\section*{Grain-boundary barrier with a uniform interface density of states}

\textbf{Lecturer:} Electrons trapped at a grain boundary bend the bands upward, and the bending lifts the trapping states towards the Fermi level. The barrier height $E_B$ is the bending at which the trapped charge and the depletion charge agree. The derivation rests on four premises.

\begin{enumerate}
\item A plane boundary at $x=0$ separates two n-type grains with the same permittivity $\varepsilon$ and the same uniform donor concentration $N$. No voltage is applied and no current flows, so one Fermi level $E_F$ holds throughout. The grains are wide enough to keep a neutral interior.
\item On the right, all donors are ionised and mobile carriers are absent for $0<x<w_R$. On the left, the same holds for $-w_L<x<0$. Beyond these layers the net charge density is zero.
\item The boundary has $D$ states per area and energy, each holding one electron. The boundary is uncharged when its states are filled exactly up to the neutral level $E_n$. The density $D$ is constant from $E_n$ up to at least $E_n+F$, and the states shift rigidly with the local band edges. Their occupation is that of zero temperature: filled below $E_F$, empty above.
\item With flat bands, $E_n$ would lie an energy $F>0$ below $E_F$.
\end{enumerate}

Here $q>0$ is the elementary charge, formulas are in SI form, and energies are electron energies. The band bending $U(x)$ is measured from the neutral interior, so $E_B=U(0)$.

\textbf{Student:} You have given the two depletion layers different widths. Are you not going to assume symmetry anyway?

\textbf{Lecturer:} It follows from the premises. The electrostatic potential is $\phi=-U/q$, and the charge density in a depletion layer is $+qN$. Poisson's equation $\phi''=-qN/\varepsilon$ therefore becomes
\begin{equation}
\frac{d^2U}{dx^2}=\frac{q^2N}{\varepsilon}.
\label{poisson}
\end{equation}
At $x=w_R$ the layer meets neutral material, where the bending and the field both vanish. Hence $U(w_R)=0$ and $U'(w_R)=0$. Integrating twice from that edge gives
\begin{equation}
U(x)=\frac{q^2N}{2\varepsilon}\,(w_R-x)^2,\qquad 0\le x\le w_R.
\label{parabola}
\end{equation}
The left side gives the same parabola with $w_R-x$ replaced by $w_L+x$. The potential is continuous at the boundary, so both expressions must give the same $U(0)$. This requires $w_L^2=w_R^2$, and since widths are not negative, $w_L=w_R=w$. The barrier is then
\begin{equation}
E_B=\frac{q^2Nw^2}{2\varepsilon}.
\label{barrier}
\end{equation}

\textbf{Student:} That is one equation with two unknowns, $E_B$ and $w$. Where does the boundary charge enter?

\textbf{Lecturer:} Through the jump of the field at $x=0$. Let the boundary hold $n_B$ excess electrons per area, so that its sheet charge is $-qn_B$. Integrating Poisson's equation across the sheet gives a jump $qn_B/\varepsilon$ in $\phi'$, which means
\begin{equation}
U'(0^+)-U'(0^-)=-\frac{q^2n_B}{\varepsilon}.
\label{jump}
\end{equation}
From the two parabolas, $U'(0^+)=-q^2Nw/\varepsilon$ and $U'(0^-)=+q^2Nw/\varepsilon$. Their difference is $-2q^2Nw/\varepsilon$, and comparison with \eqref{jump} yields
\begin{equation}
n_B=2Nw.
\label{neutrality}
\end{equation}
This is charge neutrality: the electrons on the boundary balance the ionised donors of both layers.

Now eliminate $w$. Equation \eqref{barrier} gives $w=\sqrt{2\varepsilon E_B/(q^2N)}$, and insertion into \eqref{neutrality} gives
\begin{equation}
n_B=\frac{\sqrt{8\varepsilon N E_B}}{q}=s\sqrt{E_B},
\qquad
s=\frac{\sqrt{8\varepsilon N}}{q}.
\label{depletion}
\end{equation}

\textbf{Student:} Why an 8? A single depletion layer has a 2 under the root.

\textbf{Lecturer:} One layer contributes $Nw=\sqrt{2\varepsilon NE_B}/q$. Two layers double this, and a factor 2 taken under the root becomes 4. The product of 4 and 2 is 8.

\textbf{Student:} Then I can finish. The neutral level is $F$ below the Fermi level, so there are $DF$ trapped electrons per area. I set $DF=s\sqrt{E_B}$ and square.

\textbf{Lecturer:} What happens to the neutral level once the barrier has formed?

\textbf{Student:} The states shift with the band edges, so it rises by $E_B$. Then it is no longer $F$ below the Fermi level.

\textbf{Lecturer:} Its position in the presence of the barrier is
\begin{equation}
E_n=E_F-F+E_B.
\label{neutrallevel}
\end{equation}
The excess electrons occupy the states between $E_n$ and $E_F$. That interval has width $F-E_B$, so
\begin{equation}
n_B=\int_{E_n}^{E_F}D\,dE=D\,(F-E_B).
\label{trapped}
\end{equation}
Your count, $DF$, belongs to flat bands. It would give the barrier
\begin{equation}
E_B^{(0)}=\frac{D^2F^2}{s^2}=\frac{q^2D^2F^2}{8\varepsilon N},
\label{naive}
\end{equation}
which exceeds $F$ as soon as $D\sqrt F>s$. By \eqref{neutrallevel}, the neutral level would then lie above the Fermi level and the boundary would be positively charged. Positive boundary charge contradicts the upward bending with which the argument began.

\textbf{Student:} So the two counts of $n_B$ have to be equated. How do I know that a solution exists, and that there is one and no more?

\textbf{Lecturer:} Equating \eqref{depletion} and \eqref{trapped} gives the balance condition
\begin{equation}
D\,(F-E_B)=s\sqrt{E_B}.
\label{balance}
\end{equation}
As $E_B$ grows from zero, the left side falls strictly and the right side rises strictly. At $E_B=0$ the left side is larger, since $DF>0$. At $E_B=F$ the right side is larger, since $s\sqrt F>0$. Both sides are continuous, so they cross exactly once, at a barrier with $0<E_B<F$. For $E_B>F$ the left side is negative and the right side positive, so there is no further solution.

To find the crossing, put $y=\sqrt{E_B}$. Equation \eqref{balance} becomes
\begin{equation}
Dy^2+sy-DF=0,
\label{quadratic}
\end{equation}
with the roots
\begin{equation}
y_\pm=\frac{-s\pm\sqrt{s^2+4D^2F}}{2D}.
\label{roots}
\end{equation}

\textbf{Student:} There are two roots after all. May I not square either of them to obtain a barrier?

\textbf{Lecturer:} The product of the roots is $-F$, which is negative, so one root is positive and the other negative. But $y$ was defined as the non-negative square root of $E_B$. The negative root solves \eqref{balance} with the sign of $s\sqrt{E_B}$ reversed, which is a different charge balance. Hence
\begin{equation}
\boxed{\;\sqrt{E_B}=\frac{-s+\sqrt{s^2+4D^2F}}{2D},\qquad s=\frac{\sqrt{8\varepsilon N}}{q}\;}
\label{result}
\end{equation}

\textbf{Student:} For large $D$ I see a large numerator over a large denominator. Where does the pinning come from?

\textbf{Lecturer:} Go back to the balance condition and divide by $D$. Since $E_B<F$,
\begin{equation}
0<F-E_B=\frac{s\sqrt{E_B}}{D}<\frac{s\sqrt F}{D}.
\label{pinbound}
\end{equation}
At fixed $F$ and $s$, the bound on the right tends to zero as $D\to\infty$, so $E_B\to F$. Then $\sqrt{E_B}$ in the middle expression tends to $\sqrt F$, and the leading form of the approach is
\begin{equation}
E_B=F-\frac{s\sqrt F}{D}+O(D^{-2}).
\label{pinning}
\end{equation}
In this limit the neutral level meets the Fermi level.

\textbf{Student:} If the neutral level meets the Fermi level, the boundary is neutral. But a neutral boundary cannot support a barrier.

\textbf{Lecturer:} The distance $F-E_B$ tends to zero, but the charge is that distance multiplied by $D$. By \eqref{depletion}, the product tends to
\begin{equation}
n_B=D\,(F-E_B)\;\longrightarrow\; s\sqrt F .
\label{finitecharge}
\end{equation}
This is the charge that a barrier of height $F$ needs. A vanishing energy interval supplies it because the density of states grows without bound.

\textbf{Student:} And when $D$ is small? Formula \eqref{result} then subtracts two nearly equal terms.

\textbf{Lecturer:} Multiply numerator and denominator by $s+\sqrt{s^2+4D^2F}$. The numerator becomes $4D^2F$, and
\begin{equation}
\sqrt{E_B}=\frac{2DF}{s+\sqrt{s^2+4D^2F}} .
\label{rationalised}
\end{equation}
As $D\to0$ the denominator tends to $2s$, so $E_B/D^2\to F^2/s^2$. This is your estimate \eqref{naive}, recovered as the limit in which the bending no longer reduces the trapped charge to leading order. For every $D>0$ the denominator exceeds $2s$, so your estimate is an upper bound on the barrier.

\textbf{Student:} Then I need a measure of whether $D$ is small or large.

\textbf{Lecturer:} Compare the largest charge the states could trap, $DF$, with the charge needed for a barrier of height $F$, which is $s\sqrt F$. Their ratio is
\begin{equation}
\eta=\frac{D\sqrt F}{s}.
\label{eta}
\end{equation}
With $b=E_B/F$, division of \eqref{balance} by $s\sqrt F$ gives
\begin{equation}
\eta\,(1-b)=\sqrt b,
\qquad
\sqrt b=\frac{-1+\sqrt{1+4\eta^2}}{2\eta}.
\label{scaled}
\end{equation}
The first form answers the inverse question. A barrier that is a fraction $b$ of $F$ requires
\begin{equation}
D_b=\frac{s}{\sqrt F}\,\frac{\sqrt b}{1-b}.
\label{inverse}
\end{equation}
Half of $F$ is reached at $\eta=\sqrt2$. The required density diverges as $b\to1$, so no finite $D$ gives complete pinning.

\textbf{Student:} You hold $F$ fixed when you vary the doping. But doping moves the Fermi level in the grains, so $F$ changes too. Does a pinned barrier depend on doping or not?

\textbf{Lecturer:} Let all three quantities vary, with $\varepsilon$ fixed. Since $s\propto\sqrt N$, the logarithmic differential of \eqref{balance} is
\begin{equation}
\frac{dD}{D}+\frac{dF-dE_B}{F-E_B}=\frac{dN}{2N}+\frac{dE_B}{2E_B}.
\label{logdiff}
\end{equation}
The terms with $dE_B$ have the combined coefficient
\begin{equation}
\frac{1}{F-E_B}+\frac{1}{2E_B}=\frac{F+E_B}{2E_B(F-E_B)} .
\end{equation}
Solving for $dE_B$ gives
\begin{equation}
dE_B=\frac{2E_B\,dF+E_B(F-E_B)\left(2\,\dfrac{dD}{D}-\dfrac{dN}{N}\right)}{F+E_B}.
\label{sensitivity}
\end{equation}
At fixed $F$, more doping lowers the barrier and more boundary states raise it. As $E_B\to F$, the factor $F-E_B$ removes the direct dependence on $N$ and $D$, while the coefficient of $dF$ tends to 1. A pinned barrier therefore follows $F$, and doping acts on it through $F$.

\textbf{Student:} One objection remains. You filled the boundary states as if the temperature were zero. Does \eqref{trapped} survive at a temperature $T>0$?

\textbf{Lecturer:} It does if premise 3 is strengthened so that $D$ is constant at all energies. Let $f(E)$ be the Fermi function and $\theta$ the unit step. The excess electron number is
\begin{equation}
n_B=D\int_{-\infty}^{\infty}\left[f(E)-\theta(E_n-E)\right]dE .
\label{finiteT}
\end{equation}
Add and subtract $\theta(E_F-E)$ in the bracket. With $u=E-E_F$, the part $f(E)-\theta(E_F-E)$ equals $1/(e^{u/k_BT}+1)$ for $u>0$ and $-1/(e^{|u|/k_BT}+1)$ for $u<0$. It is odd in $u$ and decays exponentially on both sides, so its integral vanishes. The remaining part, $\theta(E_F-E)-\theta(E_n-E)$, integrates to $E_F-E_n=F-E_B$. Thus $n_B=D(F-E_B)$ again. If premise 2 is kept and $F$ is taken at the temperature in question, the balance condition and its solution \eqref{result} are unchanged.

\textbf{Student:} Then let me see numbers for a boundary after hydrogenation.

\textbf{Lecturer:} Take a model polycrystalline film whose boundaries have $D=10^{12}\ \mathrm{cm^{-2}\,eV^{-1}}$ after hydrogenation, with the zero-temperature occupation of premise 3. The other parameters are assumed: donor concentration $N=2 \times 10^{16}\ \mathrm{cm^{-3}}$, neutral-level depth $F=0.4\ \mathrm{eV}$, relative permittivity $12$ and grain width $300\ \mathrm{nm}$.

A barrier of height $F$ would need $s\sqrt F=6.51 \times 10^{11}\ \mathrm{cm^{-2}}$ trapped electrons. The states could trap at most $DF=4.00 \times 10^{11}\ \mathrm{cm^{-2}}$, so
\begin{equation}
\eta=0.614.
\end{equation}
This is below $\sqrt2$, so the barrier is less than half of $F$. Formula \eqref{result} gives
\begin{equation}
E_B=90.4\ \mathrm{meV},\qquad \frac{E_B}{F}=0.226.
\end{equation}

\textbf{Student:} My first estimate \eqref{naive} would have given $151\ \mathrm{meV}$. And do the grains keep their neutral interior?

\textbf{Lecturer:} The trapped density is $n_B=D(F-E_B)=3.10 \times 10^{11}\ \mathrm{cm^{-2}}$, and \eqref{neutrality} gives $w=77.4\ \mathrm{nm}$. A grain between two such boundaries loses $2w=155\ \mathrm{nm}$ to depletion, which is less than its width, so premise 1 is satisfied.

\textbf{Student:} How many states would bring this barrier to nine tenths of $F$?

\textbf{Lecturer:} With $b=9/10$, equation \eqref{inverse} requires $D_b=1.55 \times 10^{13}\ \mathrm{cm^{-2}\,eV^{-1}}$. That is more than ten times the density in this model film, whose barrier is therefore set by $D$, $N$ and $F$ together and is not pinned at $F$.

Compare the full barrier \eqref{result} with your flat-band estimate \eqref{naive} as $D$ varies, with $N=2 \times 10^{16}\ \mathrm{cm^{-3}}$, $F=0.4\ \mathrm{eV}$ and relative permittivity $12$ held fixed. At small $D$ the two nearly coincide; at larger $D$ the estimate rises through $F$, while the full barrier bends over and approaches $F$ from below. The model film lies in between, where the curves have already separated but the barrier is still well below $F$.

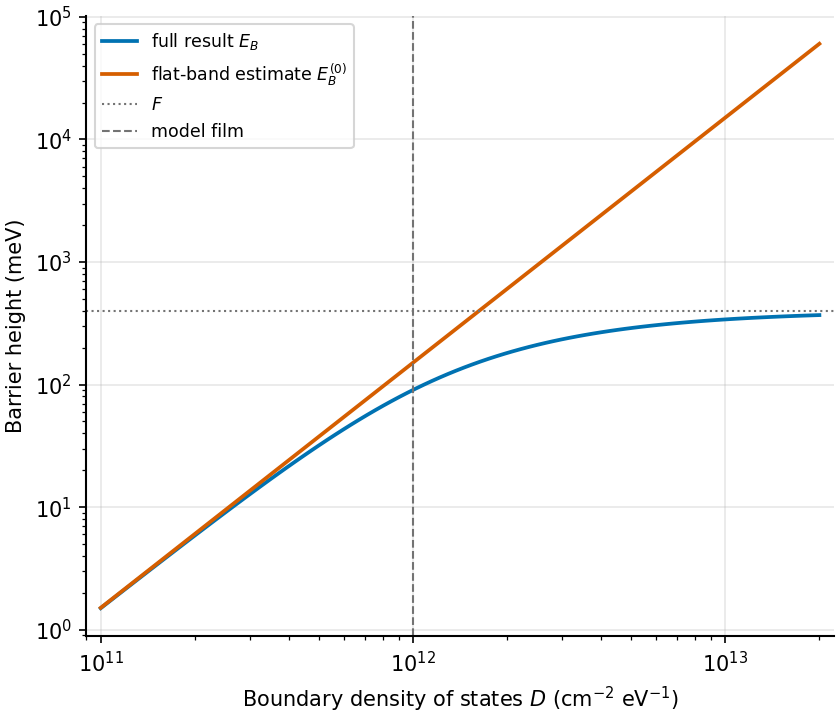

